# Choosing an orbital shift for a light in-plane mass

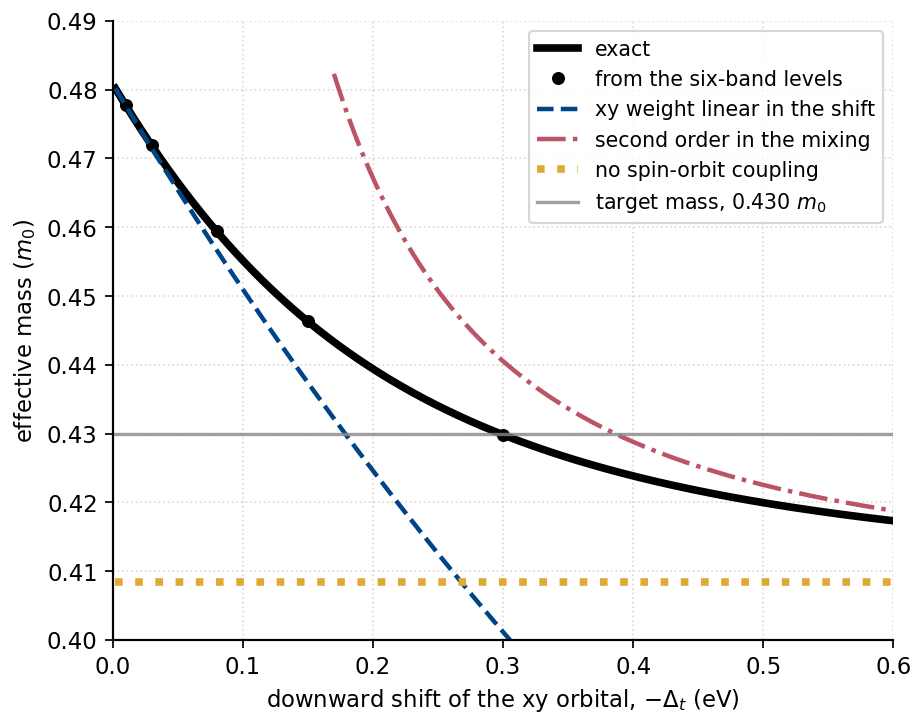

## Exercise

The figure shows the effective mass along [100] at the bottom of the lowest $t_{2g}$ band, from a tight-binding model of a perovskite with spin-orbit coupling. A tetragonal field or confinement lowers the $xy$ orbital relative to $yz$ and $zx$; all other parameters stay fixed.

Four hypothetical films have these nominal shifts:

| Film | Shift (eV) |
|---|---|
| A | 0.20 |
| B | 0.32 |
| C | 0.40 |
| D | 0.55 |

The mass must not exceed the target drawn in the figure. Of the films that qualify, you want the one with the smallest shift.

1. Which film do you choose if the nominal shifts are exact? Which would each of the two approximations have chosen?
2. Growth now spreads each shift by ±0.05 eV, and every sample must qualify. Which film do you choose?
3. For the film chosen in part 2, at its nominal shift, estimate the $yz$ weight of the band-bottom state. Along [100], $yz$ alone has a mass of $4.23\,m_0$, while $xy$ and $zx$ share the light mass.

## Solution

**1.** The black curve meets the grey line at 0.30 eV and stays below it at larger shifts, so the choice is **B**. The blue dashed curve is already below the line at 0.20 eV and would select A, whose mass on the black curve is about $0.44\,m_0$: a failed device. The red dash-dotted curve is still above the line at 0.32 eV and would select C, which works but spends more shift than necessary. The target falls where the shift is comparable with the spin-orbit splitting, 0.357 eV, so neither energy is a small perturbation on the other.

**2.** Only the lower end of each range matters, because the mass falls with the shift. B can drop to 0.27 eV, left of the crossing, and fails. C can drop to 0.35 eV, still right of it. The choice becomes **C**.

**3.** In this model the spin-orbit term does not depend on wave vector, so the inverse mass at the band bottom is the weighted mean of the orbital inverse masses. With $h$ the $yz$ weight, $m$ the mass of the film and $m_l$ the light mass, both in units of $m_0$,

$$\frac{1}{m}=\frac{1-h}{m_l}+\frac{h}{4.23}.$$

The black curve at 0.40 eV gives $m\approx0.424$; the yellow dotted line gives $m_l\approx0.4085$. Hence

$$h\approx\frac{2.358-2.448}{0.236-2.448}\approx0.04.$$

Tetragonal symmetry gives $zx$ the same weight, leaving about 92% $xy$.

There is a shortcut for screening further films. Since $yz$ contributes so little curvature, $h\approx(m-m_l)/m_l$ when $h$ is small: the fractional height of the black curve above the dotted line is nearly the heavy-orbital weight itself.

The calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
